Student: I am told that the critical current of a Josephson junction oscillates with the applied magnetic field, and that the period depends on a thickness larger than that of the barrier. Why should a field change the critical current if it leaves the coupling across the barrier untouched?

Lecturer: Because it makes the phase difference vary along the junction, so that the currents through different parts can cancel. To derive this we need conventions. We use SI units, e is the positive elementary charge, and the flux quantum is Φ₀ = h/(2e). The layers are stacked along z. Electrode 1 fills −s₁ < z < 0, the barrier fills 0 < z < t, and electrode 2 fills t < z < t + s₂. The barrier includes every non-superconducting layer between the electrodes. A uniform field B is applied along y, in the plane of the layers. The critical current Ic is the largest current that can cross the barrier with time-independent phases.

There are five premises.

P1. Each electrode is a London superconductor without vortices, with penetration depth λ₁ or λ₂. Its order parameter has constant modulus and phase θ, and the pairs have charge −2e. The supercurrent density j and the vector potential A then obey

μ₀λ² j = −[A + (Φ₀/2π)∇θ].   (1)

P2. The barrier carries no current in its own plane. The current density across it, counted positive from electrode 1 to electrode 2, is local, sinusoidal and free of noise:

j_z = jc(x, y) sin φ(x, y),   (2)

φ = θ₁ − θ₂ − (2π/Φ₀) ∫₀ᵗ A_z dz.   (3)

Here θ₁ and θ₂ are the phases at z = 0 and z = t. The coefficient jc is real, does not depend on the field, and may have either sign.

P3. The lateral dimensions are large compared with the layer thicknesses and penetration depths. We treat the layers as slabs: we drop edge fields and the lateral derivatives in the London equation, and the field on the two outer faces equals B.

P4. No layer is magnetized.

P5. The junction is short, meaning that we drop the magnetic field produced by the current through it.

Student: P5 assumes away the hard part, and P4 rules out a magnetic barrier.

Lecturer: We will lift both afterwards, with a bound on the error of P5 and a formula for the effect of a magnetization. I will keep the junction's own field in the equations until we reach the phase gradient, so that the bound can be read from them.

Student: Then start with (3). Why is the phase difference not simply θ₁ − θ₂?

Lecturer: A current cannot depend on the gauge. If A is replaced by A + ∇χ, equation (1) keeps j unchanged provided θ is replaced by θ − 2πχ/Φ₀. The difference θ₁ − θ₂ then gains (2π/Φ₀)(χ₂ − χ₁), where χ₁ and χ₂ are the values on the two faces. The integral term in (3) loses the same amount, so φ is gauge invariant.

Now we find how φ varies with x. The x component of (1), taken on either face of the barrier, is

∂θ/∂x = −(2π/Φ₀)(A_x + μ₀λ² j_x).   (4)

Differentiate (3) with respect to x and insert (4) for both electrodes. The terms containing the vector potential are 2π/Φ₀ times

A_x(t) − A_x(0) − ∫₀ᵗ (∂A_z/∂x) dz = ∫₀ᵗ (∂A_x/∂z − ∂A_z/∂x) dz.

The integrand on the right is the local field B_y. Call its value in the barrier b. By Ampère's law b does not depend on z, since the barrier carries no current along x. The integral is therefore b t, and

∂φ/∂x = (2π/Φ₀)[b t + μ₀λ₂² j_x(t) − μ₀λ₁² j_x(0)],   (5)

with the currents evaluated just inside the electrodes.

Student: I expected fluxoid quantization, and you have just differentiated a definition. Where is the integer?

Lecturer: Multiply (5) by a small length Δx and consider the loop that crosses the barrier at x and at x + Δx and closes along the two electrode faces. The term b t Δx is the flux through the loop, and the other two terms are the line integral of μ₀λ²j along its superconducting sides. Their sum is the fluxoid. Single-valued order parameters require 2π/Φ₀ times the fluxoid to equal φ(x + Δx) − φ(x), up to an integer multiple of 2π. Without vortices the phases can be chosen continuous, so both quantities tend to zero with Δx and the integer is zero. Equation (5) is fluxoid quantization for that loop.

Student: It still contains two unknown surface currents.

Lecturer: They follow from the field inside the electrodes. The curl of (1) removes the phase gradient. Combined with Ampère's law, the vanishing divergence of the field and P3, it gives the London equation ∂²B_y/∂ζ² = B_y/λ², where ζ is the depth into an electrode measured from the barrier. For an electrode of thickness s the boundary values are b at ζ = 0 and B at ζ = s. The solution is

B_y(ζ) = [b sinh((s − ζ)/λ) + B sinh(ζ/λ)]/sinh(s/λ).   (6)

Each term solves the equation, and substituting ζ = 0 and ζ = s returns the boundary values. Ampère's law gives the current as μ₀j_x = −∂B_y/∂z.

Student: The two currents enter (5) with opposite signs. For identical electrodes, why do they not cancel?

Lecturer: Because they flow in opposite directions. In electrode 2 we have ζ = z − t, so μ₀λ₂² j_x(t) equals −λ₂² ∂B_y/∂ζ at ζ = 0. In electrode 1 we have ζ = −z, so −μ₀λ₁² j_x(0) equals −λ₁² ∂B_y/∂ζ at ζ = 0. Each electrode thus adds to the bracket in (5) a term of the same form:

−λ² ∂B_y/∂ζ at ζ = 0
  = λ[b cosh(s/λ) − B]/sinh(s/λ)
  = Bλ tanh(s/(2λ)) + (b − B)λ coth(s/λ).   (7)

In the last step I wrote b = B + (b − B) and used (cosh a − 1)/sinh a = tanh(a/2). Splitting b t in the same way, we obtain

∂φ/∂x = (2π/Φ₀)[B d + (b − B)D],   (8)

d = t + λ₁ tanh(s₁/(2λ₁)) + λ₂ tanh(s₂/(2λ₂)),   (9)

D = t + λ₁ coth(s₁/λ₁) + λ₂ coth(s₂/λ₂).   (10)

Student: Now there are two thicknesses. Which one sets the period?

Lecturer: Integrating Ampère's law through electrode 2 shows that it carries a net current (b − B)/μ₀ along x per unit width, and electrode 1 carries the opposite. These net currents feed the current across the barrier, so b − B is the junction's own field, and D is the thickness that goes with it. P5 sets b = B, which leaves the magnetic thickness d and gives ∂φ/∂x = 2πdB/Φ₀. The same calculation along y involves the x component of the field, which is zero, so φ does not depend on y. Hence

φ = φ₀ + kx,   k = 2πdB/Φ₀,   (11)

where the constant of integration φ₀ is the phase difference at x = 0.

Student: I distrust the factor 2 inside the hyperbolic tangent. If I integrate (6) over a whole film with b = B, I get 2Bλ tanh(s/(2λ)). You have kept half of that flux.

Lecturer: Half is what belongs to the loop. With b = B the profile becomes

B_y(ζ) = B cosh((ζ − s/2)/λ)/cosh(s/(2λ)).

Its slope, and with it the screening current, vanishes in the midplane of the film. A loop closed along the two midplanes therefore has no current term, and its fluxoid is pure flux. The integral of the profile from the barrier to the midplane is Bλ tanh(s/(2λ)), so B d is the flux per unit length between the midplanes. For films much thicker than their penetration depths, (9) tends to t + λ₁ + λ₂. For films much thinner, it tends to t + (s₁ + s₂)/2, the distance between the midplanes.

Student: Fine, the phase is linear in x. How does a Fourier transform come out of that?

Lecturer: Insert (11) into (2) and integrate over the junction area. Since jc is real and the sine is the imaginary part of an exponential, the total current is

I = ∬ jc(x, y) sin(φ₀ + kx) dx dy = Im[exp(iφ₀) F(k)],

F(k) = ∬ jc(x, y) exp(ikx) dx dy.   (12)

F is the Fourier transform along x of the coupling integrated over y. Write it as |F| exp(iα), with α its argument. Then I = |F| sin(φ₀ + α), and the largest value over φ₀ is

Ic(B) = |F(k)|,   k = 2πdB/Φ₀.   (13)

This is the general result under P1 to P5, for any outline of the junction and any distribution of the coupling.

Student: You maximized over φ₀ as though you could turn it with a knob. What I control is the current.

Lecturer: And the current fixes φ₀, which the field has left undetermined. For an imposed current I, the equation I = |F| sin(φ₀ + α) has a solution when |I| ≤ |F| and none when |I| > |F|. So |F| is the largest static current in either direction, which is our definition of Ic. Also, a real jc makes F(−k) the complex conjugate of F(k), so Ic(−B) = Ic(B), however lopsided the junction is.

Student: Then show me the rectangle.

Lecturer: Let it have length L along x and width w along y, with its centre at the origin and a uniform coupling jc = j₀ > 0. Equation (12) gives

F = j₀w [exp(ikL/2) − exp(−ikL/2)]/(ik) = j₀wL sin(kL/2)/(kL/2).

Define I₀ = j₀wL, the junction flux Φ = B d L, and u = kL/2 = πΦ/Φ₀. Then

Ic = I₀ |sin u/u| = I₀ |sin(πΦ/Φ₀)/(πΦ/Φ₀)|.   (14)

This is the Fraunhofer pattern. It has the value I₀ at zero field and vanishes when Φ is a nonzero integer multiple of Φ₀, so successive zeros on either side are separated by the field

B₀ = Φ₀/(dL).

Setting the derivative of sin u/u to zero gives tan u = u. The first side maximum is therefore at Φ = 1.43 Φ₀, with height 0.217 I₀.

Student: At a zero, has the field switched the Josephson current off?

Lecturer: The local current is still there, with its full amplitude j₀. At Φ = nΦ₀ the phase advances by kL = 2πn along the junction. The current density then runs through a whole number of sine periods, and its integral is zero for every φ₀. Current crosses the barrier upward in some places and returns downward in others.

Student: Then a round junction should also have its first zero at one flux quantum.

Lecturer: That cancellation needed equal weight for every x. In a disc of radius R, the integration over y weights each x with the chord 2√(R² − x²). To evaluate (12), use polar coordinates with x = r cos β, and two standard identities for the Bessel functions J₀ and J₁: the integral of exp(iq cos β) over a full turn of β is 2πJ₀(q), and the derivative of qJ₁(q) is qJ₀(q). For uniform coupling,

F = 2πj₀ ∫₀ᴿ J₀(kr) r dr = 2πj₀R J₁(kR)/k.

For the disc we define I₀ = πR²j₀ and take the flux across a diameter, Φ = 2R B d. Then kR = πΦ/Φ₀ and

Ic = I₀ |2J₁(kR)/(kR)|.   (15)

The first positive root of J₁ is 3.832, so the first zero is at Φ = 1.22 Φ₀.

Student: Both patterns peak at zero field. Could a sufficiently uneven barrier put a minimum there?

Lecturer: Not if the coupling keeps one sign. The modulus of an integral is at most the integral of the modulus, so

|F(k)| ≤ ∬ |jc| dx dy.

If jc has one sign throughout, the right side equals |F(0)|, and no field can raise Ic above its zero-field value. Within our premises, a critical current that rises when the field is turned on proves that jc changes sign somewhere.

A region with negative jc is called a π region, because −|jc| sin φ = |jc| sin(φ + π). A region with positive jc is a 0 region, and a junction containing both is a 0–π junction.

Student: Then φ should jump by π at the boundary between them, and (11) fails.

Lecturer: The phase φ is built from the electrode phases and the vector potential. The electrodes run continuously across that boundary, and (8) gives φ a finite slope there, so it has no jump. The π is already contained in the sign of jc, and adding it to φ would count it twice. Equations (11) to (13) hold as they stand, provided d is the same in both regions.

Take the rectangle again, with jc = j₁ for −L/2 < x < 0 and jc = −j₂ for 0 < x < L/2, where j₁ and j₂ are positive. Define

j₀ = (j₁ + j₂)/2,   δ = (j₁ − j₂)/(j₁ + j₂),   I₀ = j₀wL,

so that j₁ = j₀(1 + δ) and j₂ = j₀(1 − δ). With u = kL/2 = πΦ/Φ₀ as for the uniform rectangle, the two halves give

F = j₀w [(1 + δ)(1 − exp(−iu)) − (1 − δ)(exp(iu) − 1)]/(ik).

Inside the square bracket, the terms without δ add up to 2 − 2 cos u, and the terms with δ add up to 2iδ sin u. Using k = 2u/L, we find

F = I₀ [δ sin u − i(1 − cos u)]/u.   (16)

The even part of the coupling has produced the real part, and the odd part the imaginary part. They add in quadrature:

Ic = I₀ √[δ² sin²u + (1 − cos u)²]/|u|.   (17)

For equal halves δ = 0, and 1 − cos u = 2 sin²(u/2) turns this into

Ic = I₀ sin²(u/2)/|u/2|.   (18)

Near zero field, (18) starts as I₀|u|/2, a V-shaped minimum that reaches zero. With v = u/2, the derivative of sin²v/v vanishes at the maxima, where tan v = 2v. The first maxima lie at Φ = ±0.742 Φ₀ and have height 0.725 I₀.

Student: So the field increases the critical current. Where does the extra current come from?

Lecturer: From undoing a cancellation. At zero field sin φ is the same everywhere, so the two halves carry opposite currents, and the limit of (17) is Ic(0) = |δ|I₀. At Φ = Φ₀, choose φ₀ = π. Then sin φ = −sin(2πx/L), which is positive on the 0 half and negative on the π half. Its product with jc is nowhere negative, so both halves push current the same way. The mean of a sine over a half period is 2/π, which gives Ic = 2I₀/π, in agreement with (17) at u = π. At this same flux the uniform junction has its first zero.

For (17) to vanish at nonzero field we need cos u = 1, so Φ must be an even multiple of Φ₀. Each half then contains whole periods and cancels by itself, whatever δ is. The zeros are twice as far apart as in (14).

Student: Does the central minimum survive if the halves are badly mismatched?

Lecturer: Square (17) and use sin²u/u² = 1 − u²/3 + O(u⁴) and (1 − cos u)²/u² = u²/4 + O(u⁴):

(Ic/I₀)² = δ² + (1/4 − δ²/3)u² + O(u⁴).   (19)

The centre is a local minimum for δ² < 3/4 and a local maximum for δ² > 3/4. The ratio of the weaker coupling to the stronger is (1 − |δ|)/(1 + |δ|), so the minimum is present when that ratio exceeds 7 − 4√3 = 0.0718. A central minimum thus implies a sign change, but a sign change need not produce a central minimum.

Student: Now pay your debt on P5. Near the minimum you subtract two similar currents, so a small self-field might decide the answer.

Lecturer: We keep b − B in (8) and bound its effect. Take the rectangle, with jc depending on x alone, and let jₘ be the largest value of |jc|. Ampère's law in the barrier reads ∂b/∂x = μ₀jc sin φ. Differentiating (8), with primes for derivatives along x, gives

φ″ = (jc/jₘ) sin φ/λJ²,   λJ = √[Φ₀/(2πμ₀Djₘ)].   (20)

This defines the Josephson length λJ, which contains D where the period contained d.

For the boundary conditions, assume that half the current enters at each end of electrode 1 and half leaves at each end of electrode 2. The net current per unit width in electrode 2 is (b − B)/μ₀, so b − B = ±μ₀I/(2w) at x = ±L/2.

Write φ = φ₀ + kx + η(x), with η(0) = 0. By (8), η′ is proportional to b − B, so it takes opposite values at the two ends. Integrate η″ from each end to the point x and average the two expressions for η′(x). The end values cancel, leaving

η′(x) = (1/2)[∫ from −L/2 to x of η″ − ∫ from x to L/2 of η″].

Equation (20) gives |η″| ≤ 1/λJ², and the two intervals have total length L. Hence |η′| ≤ L/(2λJ²) and |η| ≤ |x|L/(2λJ²). A change in the argument of a sine changes its value by no more than that amount. At a given φ₀, the total current therefore differs from its short-junction value by at most jₘw times the integral of |η|. The integral of |x| over the junction is L²/4, so this difference is at most

ΔI = jₘwL · L²/(8λJ²).   (21)

Student: That bounds a solution if there is one. Does (20) have a solution for every φ₀?

Lecturer: Put a trial function η into the right side of (20) and integrate twice, with the same conditions, to get a new one. The estimates just made show that this step multiplies the largest difference between two trial functions by at most L²/(4λJ²). For L < 2λJ the step is a contraction, and the contraction theorem gives one solution for each φ₀. Since (21) holds for every φ₀, it also bounds the change in the maximum, Ic. This gives P5 its quantitative meaning, L ≪ λJ. It also shows that, with this feed, the self-field can lift a zero of the pattern by no more than ΔI.

Student: And P4? Suppose one layer of the barrier is a ferromagnet.

Lecturer: Let that layer have thickness tF and a uniform, fixed magnetization M along y, and restore P5. The tangential component of the field H is continuous across the slab faces, so the flux density is B + μ₀M inside that layer and remains B at the electrode faces. The screening currents are unchanged, and the flux term in (5) gains μ₀M tF. Thus B d is replaced by B d + μ₀M tF in k. The whole pattern moves rigidly along the field axis and is symmetric about B = −μ₀M tF/d. Our statements about the central minimum then apply at that field.

Student: Give me numbers for a Nb/AlOx/CuNi/Nb junction with a 0 half and a π half.

Lecturer: We take a model of that stack. All its parameters are assumed round values, so the results belong to the model and are not measured properties of these materials.

The two Nb layers are represented by London electrodes with an assumed penetration depth of 90 nm and assumed thicknesses s₁ = 120 nm and s₂ = 400 nm. The barrier consists of an assumed 2 nm of AlOx and 5 nm of CuNi, so t = 7 nm in both halves, and we set M = 0. The assumed lateral dimensions are L = 20 μm and w = 20 μm. We assume that the CuNi layer makes the coupling positive in one half, with j₁ = 6 A/cm², and negative in the other, with j₂ = 4 A/cm².

The electrodes contribute 52.5 nm and 87.9 nm to (9), so d = 147.4 nm. With Φ₀ = 2.068 × 10⁻¹⁵ Wb, one flux quantum in the junction corresponds to B₀ = 0.702 mT. The thick-film limit, t + λ₁ + λ₂ = 187 nm, would give 0.553 mT, which is too low by 21 percent.

The current scale is I₀ = 20 μA and the imbalance is δ = 0.20. This satisfies δ² < 3/4, so the centre is a minimum. Here is (17) for the 0–π junction, beside (14) for a uniform junction with the same I₀:

Φ = 0, B = 0: 0–π 4.00 μA, uniform 20.00 μA
Φ = Φ₀/2, B = 0.351 mT: 0–π 12.98 μA, uniform 12.73 μA
Φ = Φ₀, B = 0.702 mT: 0–π 12.73 μA, uniform 0
Φ = 3Φ₀/2, B = 1.05 mT: 0–π 4.33 μA, uniform 4.24 μA
Φ = 2Φ₀, B = 1.40 mT: 0–π 0, uniform 0
Φ = 3Φ₀, B = 2.10 mT: 0–π 4.24 μA, uniform 0

Maximizing (17) numerically puts the first peaks at Φ = ±0.734 Φ₀, that is, at B = ±0.515 mT, with Ic = 14.5 μA.

The flux Φ = B d L is varied in the plot, which compares (17) for the model junction, with δ = 0.20, against (18) for equal halves and (14) for a uniform junction, all with I₀ = 20 μA; the patterns are even in Φ, so only Φ ≥ 0 is shown. As the field is turned on, the uniform junction falls from I₀, while the model junction rises from 4 μA and the one with equal halves rises from zero. At Φ = Φ₀, where the uniform junction has its first zero, both 0–π junctions carry 12.7 μA, and all three curves vanish at Φ = 2Φ₀.

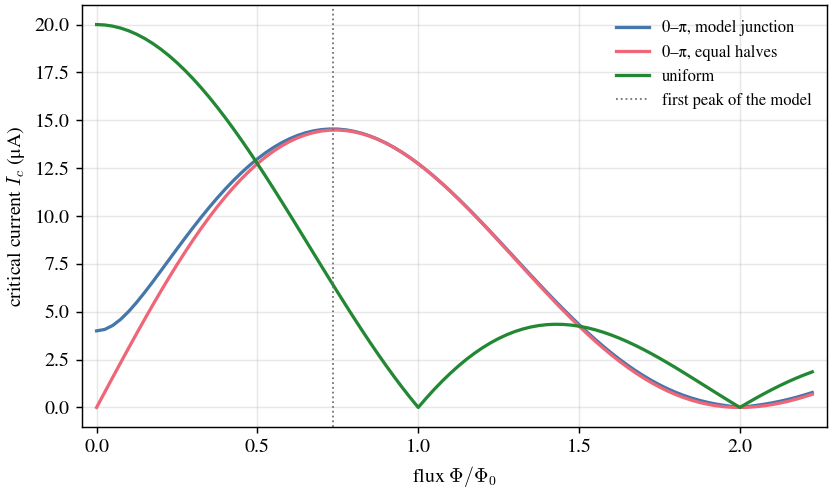

Student: And is this junction short enough for that dip to be trusted?

Lecturer: Equation (10) gives D = 200 nm. With jₘ = j₁, equation (20) gives λJ = 148 μm, so L/λJ = 0.136 and the condition L < 2λJ is met. For the symmetric feed, (21) limits the self-field correction to 0.055 μA at every field. The model's critical current rises from 4 μA at zero field to 14.5 μA at ±0.515 mT. That rise is more than a hundred times the bound, so the self-field cannot fill in the central dip.